\section{Thermal-spike radius of an ion crossing a magnetic junction}

An ion that crosses a magnetic junction leaves heat along its track. The heat spreads sideways, so a point at distance $r$ from the track warms, reaches a peak temperature and cools again. This section derives the peak rise at each $r$ and the radius of the region whose temperature rises by at least a chosen amount $\Delta T$ at some time.

\subsection{Premises and conventions}

\begin{enumerate}
\item The junction and its surroundings are replaced by one uniform, isotropic medium that fills all space. Its volumetric heat capacity $C$ and thermal conductivity $\kappa$ are constants, independent of temperature.
\item Heat flows by Fourier's law, and no heat is lost from the medium.
\item The track is a straight line, taken as the $z$ axis. The heat $q$ deposited per unit length is the same at every $z$ and is released at every $z$ at the same time, $t=0$.
\item Before the deposit the medium has a uniform temperature. The symbol $\theta$ denotes the rise above that temperature.
\end{enumerate}

By premise 3 the rise does not depend on $z$, and the problem is one of diffusion in the plane with position vector $\mathbf{x}$ and $r=|\mathbf{x}|$. To cover a line deposit and a deposit of finite width together, let the initial rise be Gaussian,
\begin{equation}
\theta(r,0)=\frac{q}{\pi C w^2}\,e^{-r^2/w^2},
\label{eq:initial}
\end{equation}
where $w$ is the deposit radius. The prefactor follows from the requirement that the heat per length equal $q$:
\begin{equation}
\int_0^\infty C\,\theta(r,0)\,2\pi r\,dr
=\frac{q}{w^2}\int_0^\infty e^{-r^2/w^2}\,2r\,dr=q .
\end{equation}
The line deposit is the limit $w\to0$ at fixed $q$.

\subsection{The temperature field}

Energy conservation reads $C\,\partial_t\theta=-\nabla\cdot\mathbf{j}$, and Fourier's law gives the heat flux $\mathbf{j}=-\kappa\nabla\theta$. With constant $\kappa$ and the diffusivity $D=\kappa/C$,
\begin{equation}
\frac{\partial\theta}{\partial t}=D\,\nabla^2\theta .
\label{eq:heat}
\end{equation}
Consider solutions that decay fast enough at large $r$ for the Fourier transform
\begin{equation}
\hat\theta(\mathbf{k},t)=\int \theta(\mathbf{x},t)\,e^{-i\mathbf{k}\cdot\mathbf{x}}\,d^2x
\end{equation}
to exist and for boundary terms at infinity to vanish. Two integrations by parts turn $\nabla^2$ into $-k^2$, with $k=|\mathbf{k}|$, so that
\begin{equation}
\frac{\partial\hat\theta}{\partial t}=-Dk^2\hat\theta,
\qquad
\hat\theta(\mathbf{k},t)=\hat\theta(\mathbf{k},0)\,e^{-Dk^2t}.
\label{eq:decay}
\end{equation}

The transform of the initial profile is a product of two integrals of the form
\begin{equation}
J(k_x)=\int_{-\infty}^{\infty}e^{-x^2/w^2}\cos(k_x x)\,dx ,
\end{equation}
because the sine part is odd and integrates to zero. Differentiation with respect to $k_x$, followed by an integration by parts that uses $x\,e^{-x^2/w^2}=-\tfrac12 w^2\,\frac{d}{dx}e^{-x^2/w^2}$, gives
\begin{equation}
\frac{dJ}{dk_x}=-\int_{-\infty}^{\infty}x\,e^{-x^2/w^2}\sin(k_x x)\,dx
=-\frac{w^2k_x}{2}\,J .
\end{equation}
Since $J(0)=\sqrt{\pi}\,w$, the solution is $J=\sqrt{\pi}\,w\,e^{-k_x^2w^2/4}$. The product of the $x$ and $y$ factors, multiplied by the prefactor in \eqref{eq:initial}, is
\begin{equation}
\hat\theta(\mathbf{k},0)=\frac{q}{C}\,e^{-k^2w^2/4}.
\label{eq:hat0}
\end{equation}
Insertion into \eqref{eq:decay} yields
\begin{equation}
\hat\theta(\mathbf{k},t)=\frac{q}{C}\,e^{-k^2 s/4},
\qquad s(t)=w^2+4Dt .
\end{equation}
This has the form of \eqref{eq:hat0} with $w^2$ replaced by $s$. A Fourier transform determines its function, so the rise is the initial profile with the same replacement:
\begin{equation}
\theta(r,t)=\frac{q}{\pi C s}\,e^{-r^2/s},
\qquad s=w^2+4Dt .
\label{eq:field}
\end{equation}
For the line deposit, $w=0$ and $s=4Dt$, so that for $t>0$
\begin{equation}
\theta(r,t)=\frac{q}{4\pi C D t}\,\exp\!\left(-\frac{r^2}{4Dt}\right).
\label{eq:line}
\end{equation}
The heat per length beyond radius $r$ is then $q\,e^{-r^2/(4Dt)}$. It tends to zero as $t\to0$ for every $r>0$, which confirms that all the heat starts on the axis.

\subsection{Peak rise at a fixed radius}

Take the line deposit and fix $r>0$. As $t$ runs from zero to infinity, so does $s=4Dt$. The logarithmic derivative of \eqref{eq:field} is
\begin{equation}
\frac{\partial\ln\theta}{\partial s}=-\frac1s+\frac{r^2}{s^2}=\frac{r^2-s}{s^2}.
\label{eq:logder}
\end{equation}
It is positive for $s<r^2$ and negative for $s>r^2$. The rise therefore increases up to $s=r^2$ and decreases afterwards, and its one maximum occurs at
\begin{equation}
t_{\mathrm p}(r)=\frac{r^2}{4D}.
\end{equation}
Setting $s=r^2$ in \eqref{eq:field} gives the peak rise
\begin{equation}
\theta_{\mathrm p}(r)=\frac{q}{\pi e\,C\,r^2},
\label{eq:peak}
\end{equation}
where $e$ is the base of natural logarithms.

The conductivity has dropped out, and the reason can be read from \eqref{eq:line}. Time enters through the product $Dt$ alone. A medium with diffusivity $\lambda D$ has at time $t$ the rise that a medium with diffusivity $D$ and the same $C$ has at time $\lambda t$. Each point passes through the same temperatures in the same order at a different pace, and the largest of them is the same.

\subsection{Radius of the heated region}

The peak rise \eqref{eq:peak} decreases strictly with $r$. The condition $\theta_{\mathrm p}(r)\ge\Delta T$ is therefore equivalent to $r\le r_*$, with
\begin{equation}
\boxed{\,r_*=\sqrt{\frac{q}{\pi e\,C\,\Delta T}}\,}
\label{eq:radius}
\end{equation}
On the axis $\theta=q/(\pi C s)$ exceeds every bound as $s\to0$, so the axis belongs to the region too. The heated region is a cylinder of cross-section
\begin{equation}
\pi r_*^2=\frac{q}{e\,C\,\Delta T}.
\label{eq:area}
\end{equation}

A second route follows the moving isotherm. At a given $s$ the points with $\theta\ge\Delta T$ form a disc whose radius $\rho$ obeys
\begin{equation}
\rho^2=s\,\ln\frac{S}{s},\qquad S=\frac{q}{\pi C\,\Delta T},\qquad s\le S .
\label{eq:isotherm}
\end{equation}
The derivative $d\rho^2/ds=\ln(S/s)-1$ changes from positive to negative at $s=S/e$, where $\rho^2=S/e=r_*^2$. The disc thus grows to the radius \eqref{eq:radius}, then shrinks, and vanishes at $s=S=e\,r_*^2$.

Equation \eqref{eq:area} also has a meaning as a heat balance. Raising the cylinder of radius $r_*$ uniformly by $\Delta T$ takes the heat $\pi r_*^2C\,\Delta T=q/e$ per length. At the instant $s=r_*^2$ the cylinder contains
\begin{equation}
\int_0^{r_*}C\,\theta\,2\pi r\,dr=q\left(1-e^{-r_*^2/s}\right)=q\left(1-\frac1e\right).
\label{eq:inside}
\end{equation}
At that instant a share $1/e$ of the deposit would suffice for the uniform rise $\Delta T$, a share $1/e$ has left the cylinder, and the remaining share $1-2/e$ keeps the interior hotter than its edge.

\subsection{Deposit of finite width}

Now let $w>0$. The variable $s$ starts at $w^2$ instead of zero, and the sign of \eqref{eq:logder} separates two cases. For $r\ge w$ the value $s=r^2$ is still reached, at the time
\begin{equation}
t_{\mathrm p}(r)=\frac{r^2-w^2}{4D},
\label{eq:tpw}
\end{equation}
and the peak rise is again \eqref{eq:peak}. For $r<w$ the rise decreases from the start, so its peak is the initial value. Together,
\begin{equation}
\theta_{\mathrm p}(r)=
\begin{cases}
\dfrac{q}{\pi C w^2}\,e^{-r^2/w^2}, & r<w,\\[2ex]
\dfrac{q}{\pi e\,C r^2}, & r\ge w .
\end{cases}
\label{eq:peakw}
\end{equation}
The two branches agree at $r=w$, and both decrease with $r$. The heated region is therefore a cylinder or empty, and three cases arise.

\begin{itemize}
\item If $w\le r_*$, the second branch equals $\Delta T$ at $r=r_*$. The heated radius is $r_*$, the same as for a line deposit.
\item If $r_*<w\le\sqrt{e}\,r_*$, the threshold is met on the first branch. The heated radius $r_w$ follows from
\begin{equation}
r_w^2=w^2\left(1+\ln\frac{r_*^2}{w^2}\right).
\label{eq:wide}
\end{equation}
\item If $w>\sqrt{e}\,r_*$, the initial rise on the axis, $q/(\pi Cw^2)=e\,\Delta T\,r_*^2/w^2$, is below $\Delta T$, and no point reaches the threshold.
\end{itemize}

The inequality $1+\ln u\le u$ with $u=r_*^2/w^2$ turns \eqref{eq:wide} into $r_w\le r_*$. Widening the Gaussian deposit at fixed $q$ does not enlarge the heated region.

\subsection{Deposit of finite duration}

Premise 3 can be relaxed in time as well. Let the heat be released between $t=0$ and $t=\tau$ at the rate $q\,g(t)$ per length, with $g\ge0$ and $\int_0^\tau g\,dt=1$, each portion having the same Gaussian profile. Equation \eqref{eq:heat} is linear, so the portions superpose:
\begin{equation}
\theta_\tau(r,t)=\int_0^{\min(t,\tau)}g(t')\,\theta(r,t-t')\,dt',
\label{eq:super}
\end{equation}
where $\theta$ is the field \eqref{eq:field} of an instantaneous deposit.

The integrand obeys $\theta(r,t-t')\le\theta_{\mathrm p}(r)$, and $g$ integrates to at most one. Hence $\theta_\tau(r,t)\le\theta_{\mathrm p}(r)$ at all times: spreading the release in time does not raise the peak.

For a lower bound take $r\ge w$, $r>0$, and evaluate \eqref{eq:super} at $t=t_{\mathrm p}(r)+\tau$. The delays $t-t'$ then lie between $t_{\mathrm p}$ and $t_{\mathrm p}+\tau$, where $\theta$ decreases with time. Every portion contributes at least as much as one with the longest delay, for which $s=r^2+4D\tau$. With
\begin{equation}
x=\frac{4D\tau}{r^2},\qquad y=\frac{x}{1+x},
\end{equation}
this gives
\begin{equation}
\frac{\theta_\tau}{\theta_{\mathrm p}}\ \ge\ \frac{1}{1+x}\,\exp\!\left(1-\frac{1}{1+x}\right)=(1-y)\,e^{y}\ \ge\ (1-y)(1+y)=1-y^2 ,
\end{equation}
where the last inequality uses $e^y\ge1+y$. The peak rise at $r\ge w$ is thus bracketed:
\begin{equation}
1-\left(\frac{x}{1+x}\right)^2\ \le\ \frac{\max_t\theta_\tau(r,t)}{\theta_{\mathrm p}(r)}\ \le\ 1 .
\label{eq:bracket}
\end{equation}
The conductivity enters this bracket through $x$. As $\tau\to0$ the bracket closes on the instantaneous result.

\subsection{Illustration: an Fe cosmic-ray ion in a satellite memory}

Let an Fe cosmic-ray ion cross a model junction of diameter $d=50$ nm through its centre, perpendicular to the layers. The model has the following assumed parameters:
\begin{itemize}
\item heat per length $q=10$ keV/nm;
\item heat capacity $C=3$ J/(cm$^3$ K);
\item thermal conductivity $\kappa=30$ W/(m K);
\item deposit radius $w=10$ nm;
\item release time $\tau=0.5$ ps.
\end{itemize}
The chosen threshold is a rise of $\Delta T=300$ K. Equation \eqref{eq:radius} gives
\begin{equation}
r_*=\sqrt{\frac{q}{\pi e\,C\,\Delta T}}=14.4\ \text{nm}.
\end{equation}
Since $w<r_*$, the finite width of the deposit leaves this radius unchanged. The heated cylinder has a diameter of $2r_*=28.9$ nm, which is smaller than $d$, and it covers a fraction $(2r_*/d)^2=0.334$ of the junction area.

The conductivity sets the times. The diffusivity is $D=\kappa/C=10$ nm$^2$/ps. For an instantaneous release, \eqref{eq:tpw} places the peak at $r_*$ at
\begin{equation}
t_{\mathrm p}(r_*)=\frac{r_*^2-w^2}{4D}=2.71\ \text{ps},
\end{equation}
and the axis falls back to the threshold when $s=e\,r_*^2$, that is, at $t=(e\,r_*^2-w^2)/(4D)=11.7$ ps. Doubling $\kappa$ at fixed $C$ would halve both times and leave $r_*$ as it is.

The isotherm climbs to the same largest radius, $r_*=14.4$ nm, for all three conductivities, but it gets there and vanishes sooner when $\kappa$ is larger. The curves show the radius $\rho$ of the region with $\theta\ge\Delta T$ against time after an instantaneous release, for half, once and twice the assumed $\kappa$. The other parameters are fixed at $q=10$ keV/nm, $C=3$ J/(cm$^3$ K), $w=10$ nm and $\Delta T=300$ K.

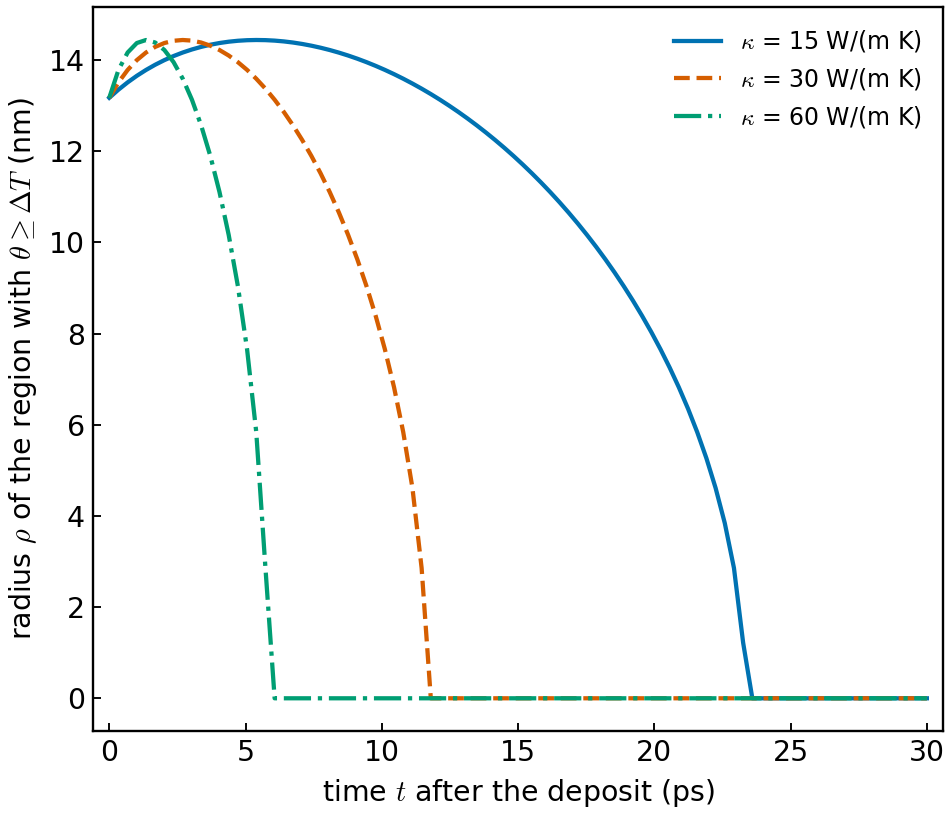

For the assumed release time, $x=4D\tau/r_*^2=0.0959$. By \eqref{eq:bracket} the peak rise at $r_*$ then lies between 297.7 K and 300 K. Within this model, the release over $\tau$ heats no point outside the cylinder of radius $r_*$ to the threshold.